Hubbard–Onsager kinetic depolarisation and the length R_HO: working notes

1. What I want to show

An ion drifts through a polar liquid whose polarisation relaxes with a delay. I want two statements.

(a) The salt lowers the static permittivity by a kinetic term
Δε = −p [(ε_s − ε_∞)/ε_s] τ σ/ε_vac, with p = 1 for stick and p = 2/3 for slip.

(b) The friction coefficient is ζ = η R_HO Z(R/R_HO), with
R_HO⁴ = q² τ (ε_s − ε_∞)/(64π² ε_vac η ε_s²),
and ζ stays finite as the ion radius R goes to zero.

Conventions: SI units. ε_s and ε_∞ are relative permittivities of the liquid below and above its relaxation, ε_vac is the vacuum permittivity, τ is the Debye time at constant field (τ_D), η the viscosity, σ the ionic conductivity. A dot is a time derivative. The current density is J = σE + ε_vac(ε_s + Δε)Ė at low frequency.

2. The model

The liquid is incompressible, without inertia, and has velocity v. Its orientational polarisation P tends to χE, with χ = ε_vac(ε_s − ε_∞). It is carried and turned by the flow:

∂P/∂t + (v·∇)P − ω×P = −S/τ, S = P − χE, ω = ½∇×v.  (1)

The ion is a sphere with charge q at its centre. I give the sphere the permittivity ε_s without delay, so that it does not distort a steady uniform field. At rest the ion's field is E₀ = K r̂/r², K = q/(4πε_vac ε_s), and P₀ = χE₀ in the liquid.

Stick means that the liquid moves with the ion at r = R. Slip means that no liquid crosses r = R and that the ion exerts no tangential force on the liquid. I work to first order in the velocity and in the ion density n, and use the zero-frequency ζ.

For flow past a resting ion with far velocity V along z, I write
v_r = V f(r) cosθ, v_θ = −V g(r) sinθ.
Incompressibility gives g = f + r f′/2. At the ion f(R) = 0, far away f = 1, and stick adds f′(R) = 0. With R_HO → 0 the Stokes solutions are f = 1 − 3R/(2r) + R³/(2r³) for stick, with ζ = 6πηR, and f = 1 − R/r for slip, with ζ = 4πηR.

3. Route 1: forces and the flow equation

3a. The stress

A field exerts the force density (P·∇)E and the torque density P×E on the liquid. The torque enters the momentum balance as ½∇×(P×E). Since ∇·D = 0 in the liquid, the two together are the divergence of the symmetric stress
T_ij = ½(D_i E_j + D_j E_i),
apart from isotropic terms, which go into the pressure. Here D = ε_vac ε_s E + S.

3b. Force on an ion while the field changes

Let the uniform field change slowly. Then (1) gives the uniform lag S = −τṖ, where P now stands for the uniform polarisation. The part of T without S gives the usual force qE. The part with S is ½(S_i E₀_j + S_j E₀_i). Its divergence is ½∇(S·E₀), because E₀ has neither divergence nor curl, and a pressure ½S·E₀ balances it. On the sphere the traction from stress and pressure is

½(K/R²)[S + r̂(r̂·S)] − ½(K/R²) r̂(r̂·S) = ½(K/R²) S.

The lag also creates a field correction E₁ through the charge at the sphere's surface. Its stress with E₀ is divergence-free and falls off as r⁻⁵, so it gives no net force.

Stick: the liquid can stay at rest round a held ion, and the force on the ion is 4πR² times the traction, F′ = 2πKS.

Slip: the tangential part of the traction must be cancelled by viscous stress. I take R_HO⁴/R⁴ → 0 here, so the flow obeys the Stokes equation. For a free ion, with S along z, the flow is
u_r = (a/r + b/r³) cosθ, u_θ = −½(a/r − b/r³) sinθ.
Zero total force requires 4πηa = 2πKS, hence a = KS/(2η). The tangential condition is −3ηb/R⁴ = KS/(2R²), hence b = −KSR²/(6η). The ion drifts at a/R + b/R³ = KS/(3ηR). Multiplied by 4πηR, this is an equivalent force F′ = (4π/3)KS.

Both cases read F′ = 2πpKS = −cṖ, with

c = 2πpKτ = p q τ/(2ε_vac ε_s), p = 1 or 2/3.  (2)

3c. From the force to the decrement

The force balance of an ion is
qE = ζU + cṖ.  (3)
Ion displacement and polarisation are both even under time reversal, and there is no magnetic field. Onsager's reciprocal relations then put the same c into the law for P:
E − P/χ = (τ/χ)Ṗ + ncU.  (4)
The drift thus lowers P, just as the lag lowers the drift in a rising field.

The current is J = nqU + Ṗ + ε_vac ε_∞ Ė. Solving (3) and (4) to first order in Ė, I find that the first two terms of J contain χ(1 − ncq/ζ)² Ė. To first order in n this is χĖ − 2χ(ncq/ζ)Ė. With σ = nq²/ζ,

ε_vac Δε = −2χσc/q = −p [(ε_s − ε_∞)/ε_s] τσ.

Half comes from the change in the drift and half from the change in the polarisation. For several ion species the contributions add, and σ is their total conductivity. This is statement (a).

3d. The flow equation and its length

Now the field is constant and the liquid flows past the ion. To first order in V, (1) gives S = −τχ[(v·∇)E₀ − ω×E₀]. In components,

S_r = 2τχKV f cosθ/r³, S_θ = τχKV G sinθ/r³, G = f − r f′/2 − r² f″/4.

The field correction obeys ε_vac ε_s ∇·E₁ = −∇·S. The divergence of T, up to a gradient, is therefore the force density
k = ½[(E₀·∇)S + (S·∇)E₀ − (∇·S)E₀].
Its prefactor is τχK², which equals 4ηR_HO⁴ with R_HO as in (b):

k_r = −4ηR_HO⁴ V (4f + G) cosθ/r⁶,
k_θ = 4ηR_HO⁴ V [G′/(2r⁵) − G/r⁶] sinθ.

I insert k into η∇²v − ∇(pressure) + k = 0 and eliminate the pressure. With s = r/R_HO and ϑ = s d/ds the result is

ϑ(ϑ+1)(ϑ+3)(ϑ−2) f + s⁻⁴ ϑ(ϑ−3)(ϑ²−3ϑ−12) f = 0.  (5)

The first term is viscous, the second dielectric. No parameter is left in (5), so R enters through R/R_HO in the boundary conditions alone. This proves the scaling in (b).

3e. The point ion

For s → 0 the second term of (5) rules, and f behaves as s⁰, s³, s^λ or s^(3−λ). Here λ = 5.27 is the positive root of λ² − 3λ − 12 = 0. Stick imposes f = f′ = 0 at R. This makes the coefficients of s⁰ and s^(3−λ) vanish as R → 0. Under slip the conditions tend to f = G = 0, since the viscous tangential stress is smaller than the dielectric one by a factor of order (R/R_HO)⁴, and the same two coefficients vanish. Both cases share one limit, with s³ and s^λ near the origin.

Put h = ϑf. It obeys (5) with one factor ϑ removed. Its Mellin transform H(z) = ∫₀^∞ h s^(z−1) ds exists for −3 < Re z < 1. With y = z/4, equation (5) becomes

H(y)/H(y−1) = (y − 1 + λ/4)(y − (1+λ)/4)/[(3/4 − y)(y + 1/2)],

where H is now written as a function of y. A solution with the required poles is

H = C Γ(y+λ/4) Γ(3/4−y)/[Γ(y+3/2) Γ((1+λ)/4−y)] · π/sin[π(1/4−y)].

It decays exponentially along the imaginary direction, so the inverse transform exists. The poles at z = −3 and z = −λ give h its powers s³ and s^λ near the origin, and the pole at z = 1 gives h → A/s far away. Two such flows would differ by one without dissipation and without far velocity, so the solution is unique.

The condition f(∞) − f(0) = 1 is H(0) = 1 and fixes C. The pole at z = 1 then gives

A = (4√2/3) {Γ((1+λ)/4)/[Γ(3/4) Γ(λ/4)]}².

Far away f = 1 − A R_HO/r, and the dielectric stress has died out. The stick Stokes flow has the coefficient 3R/2 and the friction 6πηR, so the friction is 4πη times the coefficient:

ζ(R→0) = 4πA η R_HO = 15.6 η R_HO.  (6)

This is finite, as (b) claims.

4. Route 2: dissipation

Here I compute no force and solve no flow equation. I start from the heat produced.

4a. The dissipation function

The viscous heat per volume is 2η e_ij e_ij, with e_ij the rate of strain. The relaxation heat is S²/(χτ), which by (1) equals (τ/χ)|DP/Dt|², where DP/Dt is the left side of (1). The total is

Φ = ∫ [2η e_ij e_ij + (τ/χ)|DP/Dt|²] dV.

Onsager's variational principle says that half of Φ plus the rate of change of free energy, less the power supplied, is least for the actual rates. It yields both the flow and the coupling.

4b. The coupling of drift and polarisation

Let the ions drift at U while the uniform polarisation changes at Ṗ. Then DP/Dt is Ṗ plus the part that each moving ion causes in P₀. Per ion, the cross term in Φ is
2(τ/χ) Ṗ·∫ [∂P₀/∂t + (v·∇)P₀ − ω×P₀] dV.

The first two terms integrate to the time derivative of ∫P₀ dV over the moving liquid. Any change of this integral is a change of the uniform polarisation and is already counted in Ṗ. The vorticity term remains. For an ion moving at U,

ω = U (f′ + r f″/4) sinθ φ̂.

With φ̂×r̂ = θ̂ and the angular integral of sin²θ equal to 8π/3,

−∫ ω×P₀ dV = (8π/3) χK U ∫_R^∞ (f′ + r f″/4) dr = 2πχK U [1 − R f′(R)/3].

The integrand is a total derivative, so the boundary values suffice. Stick has f′(R) = 0 and the bracket is 1 for every R/R_HO. The Stokes slip flow has R f′(R) = 1 and the bracket is 2/3. The bracket is therefore p.

Per unit volume, with the cross term written 2nc U·Ṗ,

Φ/volume = nζU² + 2nc U·Ṗ + (τ/χ)Ṗ², c = 2πpKτ.

The free energy of the uniform polarisation is P²/(2χ), and the field supplies the power nqE·U + E·Ṗ. Varying U gives qE = ζU + cṖ. Varying Ṗ gives E − P/χ = (τ/χ)Ṗ + ncU. To first order in Ė and n, these yield
U = qE/ζ − (cχ/ζ)Ė and P = χE − τχĖ − (χncq/ζ)E.
In J = nqU + Ṗ + ε_vac ε_∞ Ė each coupling term contributes −(χncq/ζ)Ė. With K = q/(4πε_vac ε_s) their sum is −p[(ε_s − ε_∞)/ε_s]τσĖ, and statement (a) follows again.

4c. The friction as a minimum

At constant field the power ζV² equals the least Φ among the allowed flows. After the angular integrals,

ζ/η = (8π/3) min ∫_R^∞ { r²[(3/2)f′² + (f′ + r f″/2)²] + (4R_HO⁴/r⁴)[2f² + G²] } dr.  (7)

Here τχK² = 4ηR_HO⁴ has again been used. Measuring r in units of R_HO turns the right side into R_HO times a function of R/R_HO, which is the scaling in (b).

Finiteness needs no solution. A stick flow allowed for a radius b can be continued by liquid at rest in R < r < b, and is then allowed for every smaller R, at the same Φ. So the stick friction cannot rise when R shrinks. Slip allows more flows than stick, so its friction is no larger. Both stay finite as R → 0.

For the number I put R = 0 and use the trial profile
f = (1−u)³ (1 + c₁u + … + c₉u⁹), u = R_HO/(r + R_HO).
It equals 1 far away and vanishes as r³ at the ion. Then (7) is a quadratic form in the coefficients, and its minimum gives ζ = 15.6 η R_HO, in accord with (6).

For a finite stick radius, (7) also gives two bounds. Dropping the positive dielectric term gives ζ ≥ 6πηR. Inserting the Stokes profile gives

ζ ≤ 6πηR + (32π/3) I η R_HO⁴/R³,  (8)

where I = ∫₁^∞ x⁻⁴(2f² + G²) dx = 0.0911, with x = r/R and the stick Stokes profile.

The two bounds close in on each other as the stick radius grows. They are plotted as ζ/(η R_HO) against R/R_HO, which leaves no liquid parameter to fix, together with the point-ion value from (6). Below R/R_HO = 0.829 the Stokes line lies under that value, which is then the better lower bound, because the stick friction cannot rise when R shrinks.

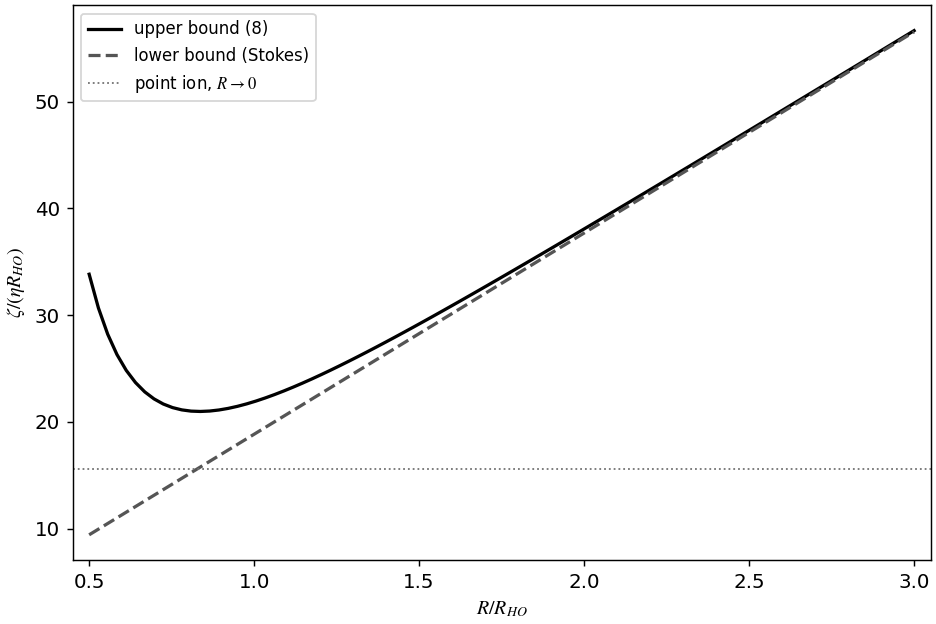

5. A model electrolyte

I take a model polar liquid with 100 mol/m³ of a fully dissociated salt of singly charged ions. The assumed parameters are ε_s = 80, ε_∞ = 5, τ = 8 ps, η = 0.001 Pa s, and a stick radius of 0.2 nm for both ions. The numbers below belong to this model.

Length: R_HO = 0.144 nm, so R/R_HO = 1.39.

Point-ion friction: (6) gives ζ = 2.25 × 10⁻¹² kg/s. A stick sphere with Stokes friction alone would need a radius of 0.119 nm to match it.

Friction at the assumed radius: ζ lies between 3.77 × 10⁻¹² and 3.93 × 10⁻¹² kg/s by (8).

Conductivity: with ion–ion forces left out, σ = 2n₁q²/ζ, where n₁ is the number density of each species. It lies between 0.786 and 0.820 S/m.

Decrement: with p = 1, Δε lies between −0.695 and −0.666.

6. What each route assumes

Both routes assume the relaxation law (1) with a single time τ, an incompressible continuum without inertia, a linear dielectric, a sphere that does not distort a steady uniform field, and independent ions. Both use the zero-frequency ζ, so a current from the frequency dependence of ζ is not part of Δε as defined here. In both, p = 1 holds for stick at any R/R_HO, while p = 2/3 uses the Stokes slip flow and hence R_HO⁴/R⁴ → 0.

Route 1 assumes in addition that the total stress is symmetric. It takes the force on the ion from that stress, and needs Onsager's reciprocal relations for the half of Δε that sits in the polarisation. Its friction comes from the differential equation (5).

Route 2 assumes in addition that all heat is either viscous or due to the relaxation of P, and that Onsager's variational principle holds. The symmetry of the coupling is then built into Φ. It also counts every change of the uniform polarisation in Ṗ, which removes the transport terms from the cross integral. Its friction comes from the minimum (7).